Friction limit of the classical master equation for the Anderson–Holstein model

Problem

A nucleus moves near a metal and carries one orbital that exchanges an electron with the metal.
(a) Write the classical master equation.
(b) Rewrite it for the total density and the deviation from local charge equilibrium.
(c) Eliminate the charge and find the mean force and the friction.
(d) Check the result against equilibrium, force fluctuations and the lag of the charge.
(e) Find the force and the friction for a broadened level from its Green's function.
(f) Take the narrow-level limit.
(g) Evaluate the results for a model alkali atom far from a hot tungsten surface.

Premises and conventions

P1. The nucleus is classical, with mass m, coordinate x, momentum p and velocity v = p/m. The orbital is spinless, with annihilation operator d, and the metal states have operators c_q. The Hamiltonian is

H = p²/2m + U₀(x) + h(x) d†d + Σ_q ε_q c_q†c_q + Σ_q V_q (d†c_q + c_q†d).   (1)

The level h and the energies ε_q are measured from the Fermi level. The nuclear potential is U₀ for the empty orbital and U₁ = U₀ + h for the filled one. A prime means d/dx.

P2. The couplings V_q are real and independent of x. The width Γ = 2π Σ_q V_q² δ(ε − ε_q) is independent of ε on the whole energy axis (wide band). We write γ = Γ/ħ.

P3. The metal is in equilibrium at temperature T, with β = 1/kT and

f(ε) = 1/(e^(βε) + 1),   w(ε) = −∂f/∂ε = β f(1 − f).   (2)

Without an argument, f means f(h(x)), so that f′ = −β h′ f(1 − f).

P4. In parts (a) to (d), Γ ≪ kT and the level is treated as sharp. Electron transfer is a Markov process with golden-rule rates, and a hop leaves x and p unchanged.

P5. In part (c), the nuclear distribution occupies momenta of order p_T = √(mkT) and varies in p on that scale; v_T = p_T/m. Let ℓ be the shortest length over which the distribution or h′ varies, and let ω be the larger of v_T/ℓ and |U₀′|/p_T. The motion is slow in the sense that

δ₁ = ħω/Γ ≪ 1,   δ₂ = ħ|h′|v_T/(Γ kT) ≪ 1.   (3)

In a harmonic well of frequency ω₀, with ℓ and the displacement both equal to the thermal amplitude v_T/ω₀, this definition gives ω = ω₀. The second condition says that the level moves by much less than kT in the time 1/γ.

Solution

(a) The master equation

The golden rule gives the filling rate (2π/ħ) Σ_q V_q² f(ε_q) δ(h − ε_q) = γf. Emptying requires a vacant metal state and has the rate γ(1 − f).

Let P₀(x,p,t) and P₁(x,p,t) be the phase-space densities for the empty and the filled orbital. Between hops each obeys Liouville's equation on its own potential. Adding gain and loss by hopping gives

∂ₜP₀ = −v ∂ₓP₀ + U₀′ ∂ₚP₀ − γf P₀ + γ(1 − f) P₁,
∂ₜP₁ = −v ∂ₓP₁ + (U₀′ + h′) ∂ₚP₁ + γf P₀ − γ(1 − f) P₁.   (4)

(b) Slow and fast variables

Define the total density A = P₀ + P₁ and the deviation B = P₁ − fA. Then P₀ = (1 − f)A − B and P₁ = fA + B, and the hopping term becomes

γf P₀ − γ(1 − f) P₁ = −γfB − γ(1 − f)B = −γB.

In the sum of the two equations (4) the hopping terms cancel:

∂ₜA = −v ∂ₓA + (U₀′ + h′f) ∂ₚA + h′ ∂ₚB.   (5)

Since f does not depend on t at fixed x, ∂ₜB = ∂ₜP₁ − f ∂ₜA. The second equation of (4) reads

∂ₜP₁ = −v (f′A + f ∂ₓA + ∂ₓB) + (U₀′ + h′)(f ∂ₚA + ∂ₚB) − γB.

Subtract f times (5). The terms in ∂ₓA and in U₀′ ∂ₚA cancel, leaving

∂ₜB = −v ∂ₓB + [U₀′ + (1 − f)h′] ∂ₚB − γB + h′f(1 − f) ∂ₚA − v f′A.

Inserting f′ from P3 gives

(γ + D)B = S,   (6)

D = ∂ₜ + v ∂ₓ − [U₀′ + (1 − f)h′] ∂ₚ,
S = h′f(1 − f)(∂ₚA + βvA).

Equations (5) and (6) are equivalent to (4), because the change of variables is invertible.

(c) Elimination of the charge

The homogeneous solution of (6) decays as e^(−γt) along the characteristics of D, so the initial value of B is lost for t ≫ 1/γ. The remaining part is driven by S.

We estimate D term by term. The factors A and h′ vary over the length ℓ, and f(1 − f) varies over kT/|h′|. Hence v ∂ₓ supplies rates of order ω and β|h′|v_T. The force term supplies |U₀′|/p_T ≤ ω and |h′|/p_T = β|h′|v_T. By (5), A changes in time at these same rates, which fixes the order of ∂ₜ. By (3), D/γ is therefore of order δ, the larger of δ₁ and δ₂.

Iterating (6) gives B = S/γ − DS/γ² + …, in which the second term is of order δ relative to the first. To leading order,

B = (ħ/Γ) h′f(1 − f)(∂ₚA + βvA).   (7)

Substitute (7) into (5). The prefactor does not depend on p and passes through ∂ₚ, so A obeys the Fokker–Planck equation

∂ₜA = −v ∂ₓA − F ∂ₚA + η ∂ₚ(vA + kT ∂ₚA),   (8)

with the mean force and the friction coefficient

F = −U₀′ − h′f(h),   (9)

η = (ħ/Γ) f(1 − f) h′²/kT.   (10)

Equation (8) is the Fokker–Planck equation of the Langevin equation

m dv/dt = F − ηv + ξ(t),   ⟨ξ(t)ξ(t′)⟩ = 2ηkT δ(t − t′),   (11)

where ξ is Gaussian white noise of zero mean and t′ is a second time. The result rests on P1 to P5, that is, on ħω ≪ Γ ≪ kT and ħ|h′|v_T ≪ Γ kT, and it applies for t ≫ ħ/Γ.

From (3) and (10), η/(mγ) = f(1 − f) δ₂² ≤ δ₂²/4. The momentum thus relaxes slowly compared with the charge, as the elimination requires.

(d) Three checks

Equilibrium. The potential

U_m = U₀ − kT ln(1 + e^(−βh))

has the derivative U_m′ = U₀′ + h′f = −F. For A ∝ exp[−β(p²/2m + U_m)] we have ∂ₚA = −βvA and ∂ₓA = βFA. Then S = 0 and −v ∂ₓA − F ∂ₚA = 0. This density is stationary under (8), and with B = 0 it is also stationary under (5) and (6).

Fluctuations. At a given position the mean occupation n obeys

dn/dt = γf(1 − n) − γ(1 − f)n = γ(f − n).   (12)

At fixed x, an orbital filled at time zero is filled at time t with probability f + (1 − f)e^(−γt). Multiplying by the equilibrium probability f and subtracting f² gives the covariance of the occupation, f(1 − f)e^(−γ|t|). The force on the nucleus changes by −h′ when the orbital fills, so its covariance is h′²f(1 − f)e^(−γ|t|). The integral over all t is 2h′²f(1 − f)/γ = 2ηkT, the noise strength in (11).

Lag. Along a prescribed path x(t) that starts in the remote past, (12) has the solution

n(t) = ∫₀^∞ e^(−s) f(h(x(t − s/γ))) ds.   (13)

To first order in the velocity, n = f − vf′/γ = f + (ħ/Γ) w(h) h′v. The force −U₀′ − h′n is then F − ηv, with the coefficient (10).

(e) The broadened level

We now drop P4 and allow any ratio Γ/kT. The nucleus follows a prescribed path, and the friction is defined by the term of the force that is linear in v as v → 0. The Heisenberg equations of (1) are

iħ ∂ₜd = h d + Σ_q V_q c_q,   iħ ∂ₜc_q = ε_q c_q + V_q d.

Integrate the second equation and insert it into the first. By P2 the memory kernel is Σ_q V_q² e^(−iε_q t/ħ) = ħΓ δ(t). Half of this delta function lies within the range of the time integral, so

iħ ∂ₜd = (h − iΓ/2) d + Σ_q V_q b_q e^(−iε_q t/ħ).

Here b_q is the free metal operator fixed in the remote past, with ⟨b_q†b_r⟩ = f(ε_q) for q = r and zero otherwise. The initial value of d has decayed, and we may write d = Σ_q V_q b_q e^(−iε_q t/ħ) G(ε_q,t). The Green's function G and the occupation then satisfy

iħ ∂ₜG + (ε − h + iΓ/2) G = 1,   n = (Γ/2π) ∫ f(ε) |G|² dε.   (14)

Energy integrals run over the whole real axis. For a nucleus at rest, G equals g = 1/(u + iΓ/2), with u = ε − h. For a moving nucleus ∂ₜg = h′v g², and one iteration of (14) gives

G = g − iħ h′v g³ + ….

Put Q = u² + Γ²/4, so that |g|² = 1/Q and Im g² = −uΓ/Q². To first order in v,

|G|² = |g|² (1 + 2ħ h′v Im g²) = 1/Q − 2ħ h′v uΓ/Q³.

The normalized Lorentzian ρ = Γ/(2πQ) obeys ∂(ρ²)/∂ε = −Γ²u/(π²Q³). Therefore

(Γ/2π)|G|² = ρ + πħ h′v ∂(ρ²)/∂ε.

Insert this into (14) and integrate the second term by parts; the boundary terms vanish with ρ². Because V_q is independent of x, the force is −⟨∂H/∂x⟩ = −U₀′ − h′n. It takes the form F_G − η_G v, with

F_G = −U₀′ − h′n_Γ,   n_Γ = ∫ ρ(ε) f(ε) dε,   (15)

η_G = πħ h′² ∫ ρ(ε)² w(ε) dε.   (16)

Comparison of (15) with (9) shows that broadening replaces f in the mean force by its convolution with a Lorentzian of full width Γ.

(f) The narrow-level limit

Substitute ε = h + (Γ/2) tan θ, with −π/2 < θ < π/2. Then ρ dε = dθ/π and πΓρ² dε = (2/π) cos²θ dθ, and both weights integrate to 1. Thus

n_Γ = (1/π) ∫ f(h + (Γ/2) tan θ) dθ,
η_G = (ħh′²/Γ)(2/π) ∫ cos²θ w(h + (Γ/2) tan θ) dθ.

Since f and w are bounded, dominated convergence applies as βΓ → 0 at fixed βh. It gives n_Γ → f(h) and Γη_G/(ħh′²) → w(h) = βf(1 − f). Hence F_G → F and η_G/η → 1: the friction (10) is the narrow-level limit of the Green's-function friction.

To find the corrections, let ψ be the digamma function and ψ₁, ψ₂, ψ₃ its successive derivatives. The identity Im ψ(1/2 + iy) = (π/2) tanh πy gives

f(ε) = 1/2 − (1/π) Im ψ(1/2 + iβε/2π).

This ψ is analytic in the lower half of the ε plane and grows logarithmically. Closing the contour of (15) there picks up the pole of ρ at ε = h − iΓ/2:

n_Γ = 1/2 − (1/π) Im ψ(z + a),   z = 1/2 + iβh/2π,   a = βΓ/4π.   (17)

Differentiation shows that πΓρ² = ρ − Γ ∂ρ/∂Γ, and integration by parts gives ∫ρw dε = −∂n_Γ/∂h = (β/2π²) Re ψ₁(z + a). With these, (16) becomes

η_G = (ħh′²/Γ)(β/2π²) Re[ψ₁(z + a) − a ψ₂(z + a)].   (18)

Expand in a, using Re ψ₁(z) = 2π²f(1 − f):

n_Γ = f − (a/π) Im ψ₁(z) + O(a²),
η_G/η = 1 − a² Re ψ₃(z)/[4π²f(1 − f)] + O(a³).

The occupation has a correction of first order in βΓ, whereas the first-order term cancels in the friction. At h = 0, z is real and ψ₃(1/2) = π⁴, so n_Γ = 1/2 and η_G/η = 1 − (βΓ)²/16 + O((βΓ)³).

The narrow-level limit takes the friction (18) into the sharp-level result (10), and the figure shows both against βh in units of ħh′²/(Γ kT), in which (10) is simply f(1 − f). The friction peaks where the level crosses the Fermi level, and broadening lowers and widens this scaled peak, as the curves for βΓ = 3 and 6 show. Because the first-order correction cancels, the curve for βΓ = 1 already lies close to the sharp-level result.

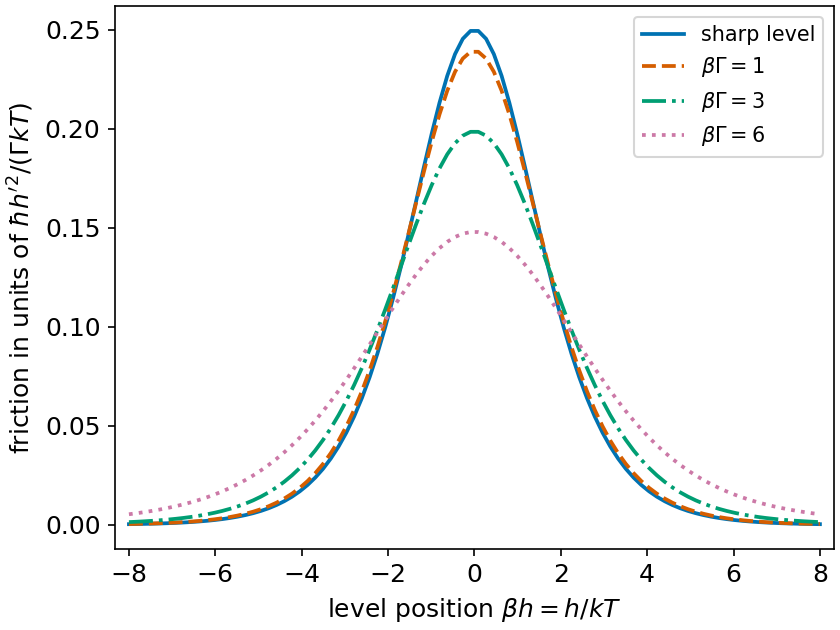

(g) Numerical illustration

Take a model alkali atom of mass 23 amu at distance x from the image plane of a tungsten surface at T = 2000 K. The assumed parameters are a work function Φ = 4.6 eV, an ionization energy E_I = 5.0 eV and a width Γ = 20 meV independent of x. The numbers below belong to this model.

The empty orbital is the positive ion, with the image potential U₀ = −C/x and C = e²/(16πε₀) = 0.360 eV nm. The neutral atom is assumed to feel no force. Moving an electron from the Fermi level into the orbital of a distant ion costs Φ − E_I, so U₁ = Φ − E_I. Then h = Φ − E_I + C/x and h′ = −C/x², and (9) and (10) become

F = −(1 − f) C/x²,   η = ħC² f(1 − f)/(Γ kT x⁴).

The level crosses the Fermi level at x_c = C/(E_I − Φ) = 0.900 nm. The scales are kT = 172 meV, ħ/Γ = 32.9 fs and v_T = 850 m/s, and βΓ = 0.116.

The slope h′ varies over |h′/h″| = x/2, and the thermal distribution varies over kT/|F| ≥ kT/|U₀′|. Hence ω is the larger of 2v_T/x and C/(x²p_T). Both δ₁ and δ₂ decrease with x. At x = 0.8 nm they are δ₁ = 0.091 and δ₂ = 0.091, so both are below a tenth from there outward.

Equations (9), (10), (15), (17) and (18) give the following values, where a negative force points toward the surface.

At x = 0.8 nm:
h = 50.0 meV, f = 0.4280, n_Γ = 0.4302;
F = −321.7 meV/nm, F_G = −320.5 meV/nm;
η = 2.37 × 10⁻¹⁵ kg/s, η_G/η = 0.9992.

At x = x_c:
h = 0, f = n_Γ = 1/2;
F = F_G = −222.2 meV/nm;
η = 1.51 × 10⁻¹⁵ kg/s, η_G/η = 0.9992.

At x = 1.0 nm:
h = −40.0 meV, f = 0.5578, n_Γ = 0.5560;
F = −159.2 meV/nm, F_G = −159.8 meV/nm;
η = 9.78 × 10⁻¹⁶ kg/s, η_G/η = 0.9992.

At the crossing the momentum relaxation time is m/η = 25.3 ps, which is 768 times the charge relaxation time ħ/Γ. An atom that approaches from far away at the constant speed v_T feels there the outward friction force ηv_T = 8.02 meV/nm. For the same path, the unexpanded integral (13) gives −h′(n − f) = 7.55 meV/nm. The difference is 5.9 % of ηv_T, smaller than the local expansion parameter δ₂ = 7.2 %.